# How much strain do two embedded Si:C stressors put into the channel between them?

**Question.** I have a silicon channel 40 nm long between two embedded source and drain regions of Si$_{1-y}$C$_y$ with $y=$ 0.015. They are 50 nm deep, flush with the surface and long in the direction of the gate width. How do I get the strain at the surface in the middle of the channel by hand, with its sign, and how does it depend on the depth?

---

**Answer.** For stressors at $a<|x|<b$ with depth $d$ and misfit $f$, the strain at the channel centre is

$$\varepsilon_{xx}=-\frac{4(1+\nu)f}{\pi}\left[\arctan\frac da-\arctan\frac db\right].$$

The problems below build this from the stress of one surface force and then put in your dimensions.

**Premises and conventions.**

- The solid fills $z>0$, with $z$ pointing down from the flat, traction-free surface $z=0$. The channel direction is $x$.
- Everything is uniform along $y$, and the total strain $\varepsilon_{yy}$ is zero (plane strain).
- Elasticity is linear and isotropic, with shear modulus $G$ and Poisson's ratio $\nu$ shared by stressors and silicon. The interfaces are coherent.
- The misfit is $f=(\ell_{\rm s}-\ell_{\rm Si})/\ell_{\rm Si}$, where $\ell_{\rm s}$ and $\ell_{\rm Si}$ are the relaxed lattice parameters. A free stressor would have the strain $\varepsilon^*_{ij}=f\delta_{ij}$ relative to silicon.
- Strain is measured from unstrained silicon, and tension is positive.

## Problem 1: stress below a tangential line force

*A force $F$ per unit length along $y$ acts in the $+x$ direction on the surface at $x=x_0$. Find the trace of the stress.*

**Solution.** Use polar coordinates about the loaded line, $x-x_0=r\cos\theta$ and $z=r\sin\theta$ with $0<\theta<\pi$. Try a purely radial stress:

$$\sigma_{rr}=-\frac{2F}{\pi}\frac{\cos\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0 .$$

It meets each condition of the problem:

1. **Equilibrium.** The radial equation reduces to $\partial_r\sigma_{rr}+\sigma_{rr}/r=0$, which a $1/r$ stress satisfies. The tangential equation has no nonzero term.
2. **Compatibility.** In plane strain without body force the in-plane trace must be harmonic. Here it is proportional to $\cos\theta/r=(x-x_0)/r^2$, which is harmonic for $r>0$.
3. **Free surface.** On $\theta=0$ and $\theta=\pi$ the tractions are $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$, both zero.
4. **Load.** The surrounding solid pulls on a half-disc of radius $r$ with the $x$ force
$$\int_0^\pi\sigma_{rr}\cos\theta\,r\,d\theta=-\frac{2F}{\pi}\cdot\frac{\pi}{2}=-F,$$
which balances the applied force. The $z$ force contains $\int_0^\pi\cos\theta\sin\theta\,d\theta=0$.

Plane strain adds $\sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz})=\nu\sigma_{rr}$. The full trace is therefore

$$\sigma_{kk}=-\frac{2(1+\nu)F}{\pi}\,\frac{x-x_0}{(x-x_0)^2+z^2}.$$

## Problem 2: surface displacement caused by a misfitting region

*A region $S$ of the cross-section has misfit $f$. Find the displacement $u_x(x_0)$ of a surface point outside $S$.*

**Solution.** Compare two states of the same half-space. State A is that of Problem 1, with $\sigma^A=C\varepsilon^A$, where $C$ is the stiffness tensor. State B carries the misfit and no load, so $\sigma^B=C(\varepsilon^B-\varepsilon^*)$. Its rigid motion is fixed by $u^B\to0$ at infinity.

Virtual work gives two statements per unit length along $y$:

$$\int\sigma^A_{ij}\varepsilon^B_{ij}\,dA=F\,u^B_x(x_0),\qquad \int\sigma^B_{ij}\varepsilon^A_{ij}\,dA=0 .$$

The distant semicircle of radius $R$ adds nothing. There $u^B\sim1/R$ and $\sigma^B\sim1/R^2$, as the explicit field of Problem 3 shows, while $\sigma^A\sim1/R$ and $u^A$ grows as $\ln R$. The boundary terms thus scale as $1/R$ and $(\ln R)/R$.

Because $C$ is symmetric, $\sigma^B_{ij}\varepsilon^A_{ij}=\sigma^A_{ij}(\varepsilon^B_{ij}-\varepsilon^*_{ij})$. Subtracting the two statements leaves

$$F\,u^B_x(x_0)=\int_S\sigma^A_{ij}\varepsilon^*_{ij}\,dA=f\int_S\sigma^A_{kk}\,dA .$$

With the trace from Problem 1,

$$u_x(x_0)=-\frac{2(1+\nu)f}{\pi}\int_S\frac{x-x_0}{(x-x_0)^2+z^2}\,dx\,dz .$$

For $f>0$ a region to the right pushes the surface point to the left, as an expanding body must.

## Problem 3: an independent check of the prefactor

*Construct the full displacement field of a thin misfitting cylinder of cross-section $dA$ at depth $h$, and compare its surface value with Problem 2.*

**Solution.** Start with a circular cylinder of radius $\rho$ in an unbounded solid. Inside, $u_r=\gamma r/2$; outside, $u_r=\gamma\rho^2/(2r)$. These match at $r=\rho$. Continuity of $\sigma_{rr}$ requires

$$(\lambda+G)\gamma-(3\lambda+2G)f=-G\gamma,\qquad \lambda=\frac{2G\nu}{1-2\nu},$$

so $\gamma=(1+\nu)f/(1-\nu)$. Since $dA=\pi\rho^2$, the outside field is $K\nabla\ln r$ with

$$K=\frac{(1+\nu)f\,dA}{2\pi(1-\nu)} .$$

Now add the free surface. Let $X$ be the horizontal distance from the cylinder, and define

$$\varphi_1=\tfrac12\ln[X^2+(z-h)^2],\qquad \varphi_2=\tfrac12\ln[X^2+(z+h)^2].$$

With subscripts after a comma for derivatives, take

$$u_x=K[\varphi_{1,x}+(3-4\nu)\varphi_{2,x}+2z\,\varphi_{2,xz}],$$
$$u_z=K[\varphi_{1,z}-(3-4\nu)\varphi_{2,z}+2z\,\varphi_{2,zz}].$$

**Equilibrium.** The $\varphi_1$ part is the field already found. For the rest, $\nabla^2\varphi_2=0$ gives $\nabla\cdot u=-4(1-2\nu)K\varphi_{2,zz}$ and $\nabla^2u=4\nabla(K\varphi_{2,zz})$. Hence $(1-2\nu)\nabla^2u+\nabla(\nabla\cdot u)=0$.

**Free surface.** At $z=0$, $\varphi_{1,xz}=-\varphi_{2,xz}$ and $\varphi_{1,zz}=\varphi_{2,zz}$. The shear stress is $2GK(\varphi_{1,xz}+\varphi_{2,xz})=0$. The normal stress is $-8G\nu K\varphi_{2,zz}+8G\nu K\varphi_{2,zz}=0$.

**Surface value.** At $z=0$ the two first derivatives along $x$ are equal, so

$$u_x=4(1-\nu)K\frac{X}{X^2+h^2}=\frac{2(1+\nu)f\,dA}{\pi}\,\frac{X}{X^2+h^2}.$$

With $X=x_0-x$ and $h=z$ this is the integrand of Problem 2, sign included.

## Problem 4: strain from one rectangle, then from two

*Find $\varepsilon_{xx}$ on the surface for a stressor filling $p<x<q$, $0<z<d$. Then place two of them at $a<|x|<b$.*

**Solution.** Differentiate the displacement of Problem 2 with respect to $x_0$. The integrand depends on $x-x_0$, so $\partial/\partial x_0=-\partial/\partial x$, and the $x$ integral becomes a difference of end values:

$$\varepsilon_{xx}(x_0)=\frac{2(1+\nu)f}{\pi}\int_0^d\left[\frac{q-x_0}{(q-x_0)^2+z^2}-\frac{p-x_0}{(p-x_0)^2+z^2}\right]dz .$$

Each term integrates to an arctangent:

$$\varepsilon_{xx}(x_0)=\frac{2(1+\nu)f}{\pi}\left[\arctan\frac{d}{q-x_0}-\arctan\frac{d}{p-x_0}\right].$$

The right stressor has $p=a$, $q=b$, and the left one has $p=-b$, $q=-a$. For a surface point in the channel, $|x_0|<a$, the sum is

$$\varepsilon_{xx}(x_0)=-\frac{2(1+\nu)f}{\pi}\left[\arctan\frac{d}{a-x_0}+\arctan\frac{d}{a+x_0}-\arctan\frac{d}{b-x_0}-\arctan\frac{d}{b+x_0}\right].$$

At the centre, $x_0=0$, the terms pair up:

$$\boxed{\varepsilon_{xx}(0)=-\frac{4(1+\nu)f}{\pi}\left[\arctan\frac da-\arctan\frac db\right]}$$

Since $b>a$, the bracket is positive. A stressor with a larger lattice parameter than silicon compresses the channel, and one with a smaller lattice parameter stretches it. The channel itself has no misfit strain, so this total strain is also its elastic strain.

## Problem 5: which depth gives the largest strain?

*Keep $a$, $b$, $f$ and $\nu$ fixed and vary $d$. Find the maximum of $|\varepsilon_{xx}(0)|$ and an upper bound for any geometry.*

**Solution.** The derivative of the bracket is

$$\frac{a}{a^2+d^2}-\frac{b}{b^2+d^2}=\frac{(b-a)(ab-d^2)}{(a^2+d^2)(b^2+d^2)} .$$

It is positive for $d^2<ab$ and negative for $d^2>ab$. The strain is therefore largest in magnitude at

$$d_{\rm opt}=\sqrt{ab}.$$

Beyond this depth, further etching and refilling lowers the surface strain at the centre.

The bracket lies below $\pi/2$ for all finite $d$ and $b>a>0$, so

$$|\varepsilon_{xx}(0)|<2(1+\nu)|f| .$$

The channel strain may thus exceed the misfit itself.

## Problem 6: your Si:C source and drain

*Evaluate the centre strain, the surface stress and the optimum depth for the device in the question.*

**Solution.**

**Geometry.** Half the channel length is $a=$ 20 nm, and $d=$ 50 nm. The question leaves the stressor length along $x$ open. I assume 100 nm, which puts the outer edges at $b=$ 120 nm.

**Misfit.** I assume a linear law $f=-\eta y$ with an assumed coefficient $\eta=$ 0.35. At $y=$ 0.015 this gives $f=$ −0.525 %.

**Elastic constants.** The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The isotropic model needs two constants in place of three. I choose those that preserve the sums $C_{iijj}$ and $C_{ijij}$ (the Voigt average):

$$9\lambda+6G=3C_{11}+6C_{12},\qquad 3\lambda+12G=3C_{11}+6C_{44}.$$

Their solution is

$$\lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{\lambda}{2(\lambda+G)} .$$

This gives $G=$ 68.0 GPa and $\nu=$ 0.218.

**Strain.** The two angles are $\arctan(d/a)=$ 1.19 and $\arctan(d/b)=$ 0.395 in radians. The boxed formula yields

$$\varepsilon_{xx}(0)=+0.648\ \% .$$

The channel is in tension, and the strain is 1.23 times $|f|$. As $x_0\to a$ from inside the channel, the profile of Problem 4 gives 0.676 %, so the edge is strained more than the centre.

**Stress.** At the surface $\sigma_{zz}=0$, and plane strain gives $\sigma_{yy}=\nu\sigma_{xx}$. Hooke's law then reads $\varepsilon_{xx}=(1-\nu)\sigma_{xx}/(2G)$, so

$$\sigma_{xx}(0)=\frac{2G}{1-\nu}\,\varepsilon_{xx}(0)=1.13\ \text{GPa}.$$

**Depth.** The optimum is $d_{\rm opt}=\sqrt{ab}=$ 49.0 nm. At your depth the strain is 99.99 % of the maximum for this $a$ and $b$.

The centre strain climbs steeply with depth, passes through a broad maximum and then falls slowly; longer stressors raise the maximum and move it deeper. The curves show the boxed formula against $d$ for stressor lengths $b-a$ of 50, 100 and 200 nm, with the channel length fixed at 40 nm, $y=$ 0.015, $\eta=$ 0.35 and the same $\nu$. The vertical line marks $d_{\rm opt}$ for the assumed length of 100 nm.

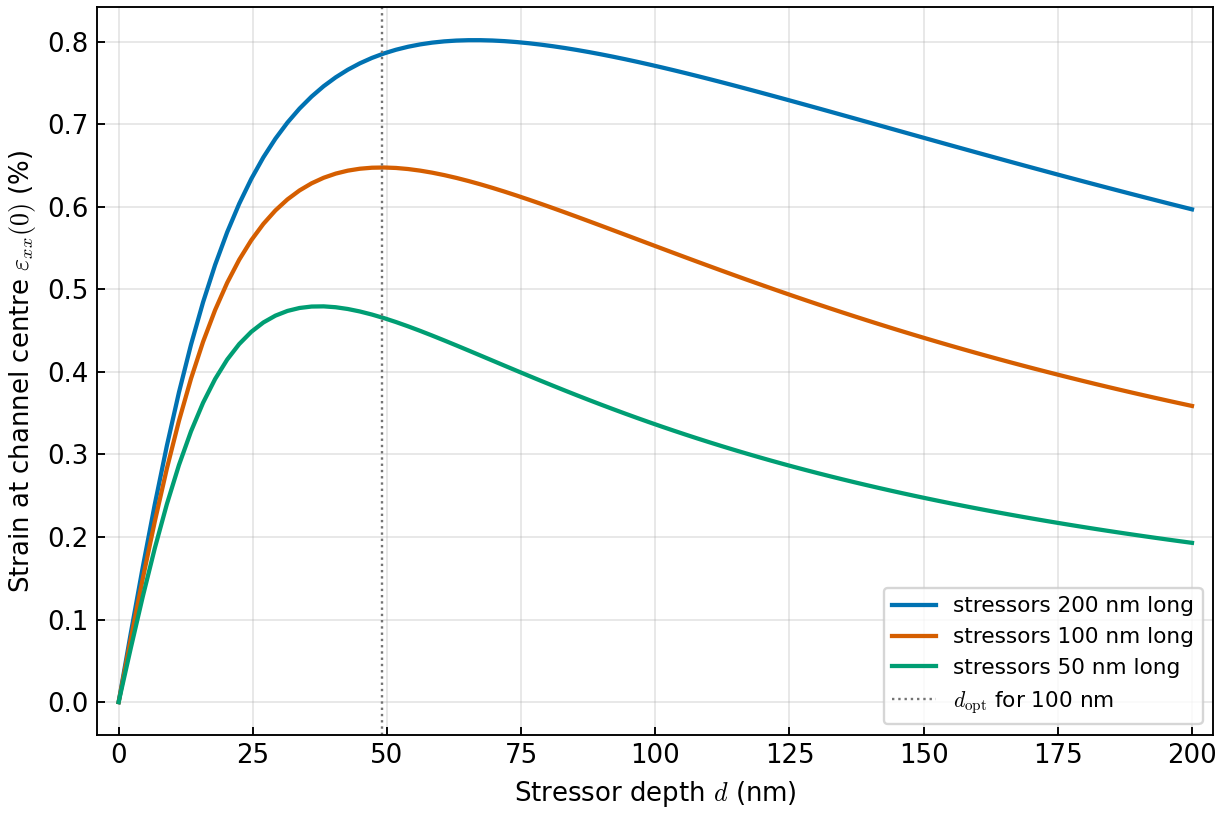

These values belong to the model with the assumed stressor length and misfit coefficient. The strain is proportional to $\eta$, so a different coefficient rescales both strain and stress by the same factor, while $d_{\rm opt}$ stays where it is.